## The Kondo compensation sum rule on two sites

**Model.** An impurity spin $\mathbf S$ with $S=\tfrac12$ couples to site 1 of a two-site conductor holding one electron:

$$H=-t\sum_\sigma\left(c^\dagger_{1\sigma}c_{2\sigma}+\text{h.c.}\right)+J\,\mathbf S\cdot\mathbf s_1,\qquad J,t>0.$$

Spins are in units of $\hbar$. Let $|j\rangle$ be the state in which the electron on site $j$ forms a singlet with the impurity. In the basis $|1\rangle,|2\rangle$,

$$H_{\rm singlet}=\begin{pmatrix}-3J/4&-t\\-t&0\end{pmatrix},\qquad E_0=-a-\sqrt{a^2+t^2},\qquad a=\frac{3J}{8}.$$

For the triplets, $J/4$ replaces $-3J/4$. With $b=J/8$, their lowest energy is $b-\sqrt{b^2+t^2}>-t>E_0$, so the ground state is a singlet.

The electron occupies the two sites with probabilities

$$p_{1,2}=\frac12\left(1\pm\frac{a}{\sqrt{a^2+t^2}}\right),\qquad \langle\mathbf S\cdot\mathbf s_j\rangle=-\frac34\,p_j.$$

Since $p_1+p_2=1$, the correlations sum to $-3/4$ for every $J/t$. For assumed $t=$ 1 eV and $J=$ 0.8 eV they are −0.483 on site 1 and −0.267 on site 2. Lowering $J/t$ towards zero raises the outer share $p_2$ towards $1/2$.

The step from $p_1+p_2=1$ to a constant total correlation is illustrated by plotting $\langle\mathbf S\cdot\mathbf s_1\rangle$, $\langle\mathbf S\cdot\mathbf s_2\rangle$ and their sum against $J/t$, the only parameter on which they depend. Both correlations start from $-3/8$; as $J/t$ grows, site 1 takes over the compensation and site 2 loses it, while the sum stays at $-3/4$.

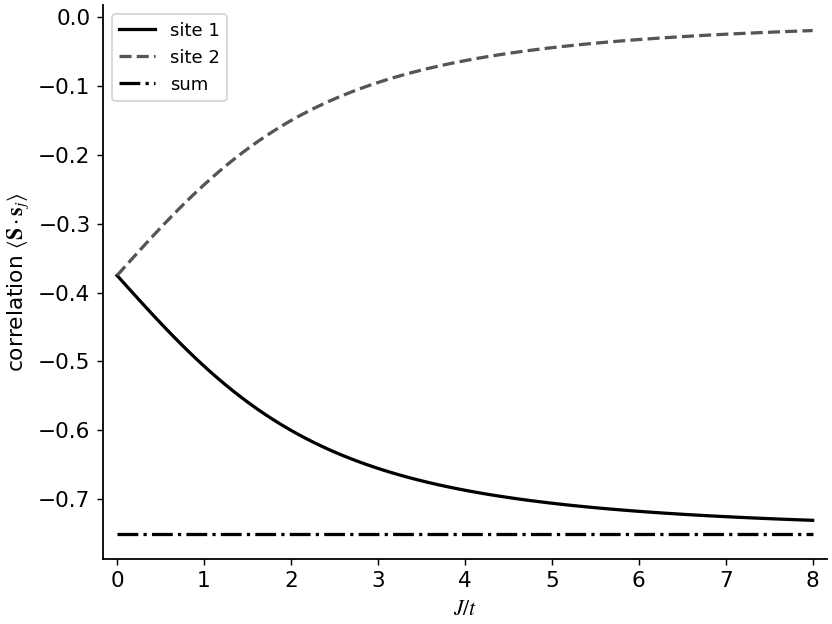

**General sum rule.** Let any finite conductor with a spin-½ impurity have a singlet ground state. Then $(\mathbf S+\sum_j\mathbf s_j)|0\rangle=0$, and multiplying by $\langle0|\mathbf S\cdot$ gives

$$\sum_j\langle\mathbf S\cdot\mathbf s_j\rangle=-\langle\mathbf S^2\rangle=-\frac34 .$$

In the continuum the sum becomes $\int\langle\mathbf S\cdot\mathbf s(\mathbf r)\rangle\,d^dr$ over the whole volume. Rotational invariance gives $\langle\mathbf S\rangle=0$, so the impurity density matrix is $\mathbb 1/2$ and its entanglement entropy is $\ln2$.

**Extent of the cloud.** Now take a Fermi sea with a spherical Fermi surface, one $s$-wave channel and antiferromagnetic contact exchange. Define $\xi_K=\hbar v_F/k_BT_K$, and consider $r\gg1/k_F$ at $T=0$.

- For $r\ll\xi_K$, first-order perturbation theory in the dimensionless exchange $\lambda$ gives a $2k_F$ oscillation with envelope
$$\frac{\lambda}{r^{d-1}}\int_{-\infty}^{\infty}\frac{v_F\,d\tau}{v_F^2\tau^2+r^2}=\frac{\pi\lambda}{r^d}.$$
The one-loop flow $d\lambda/d\ln r=\lambda^2$ supplies the logarithm, $\lambda(r)=1/\ln(\xi_K/r)$.
- For $r\gg\xi_K$, the Fermi-liquid fixed point represents $\mathbf S$ by $\xi_K$ times the local quasiparticle spin density. Two equal-time propagators, each $\propto1/r$, and the $s$-wave factor $r^{-(d-1)}$ give the envelope $\xi_K/r^{d+1}$.

For $0<T\ll T_K$, let $L_T=\hbar v_F/k_BT$. Fermi occupation multiplies each propagator by $(\pi r/L_T)/\sinh(\pi r/L_T)$. The outer envelope therefore acquires the square of this factor, which tends to $(2\pi r/L_T)^2e^{-2\pi r/L_T}$ for $r\gg L_T$.

**Numbers.** Model Fe in Cu by this spin-½, one-channel system with assumed $v_F=$ 1.57 × 10⁶ m/s and $T_K=$ 30 K. Then $\xi_K=$ 400 nm. At 3 K, $L_T=$ 4000 nm, and the thermal factor at $r=L_T$ is 0.0740.

**Comparison.** The two-site model satisfies the sum rule and has impurity entropy $\ln2$, as the general argument requires. Its two correlations show how the compensation is shared, while the power laws and $\xi_K$ follow from the continuum of the Fermi sea.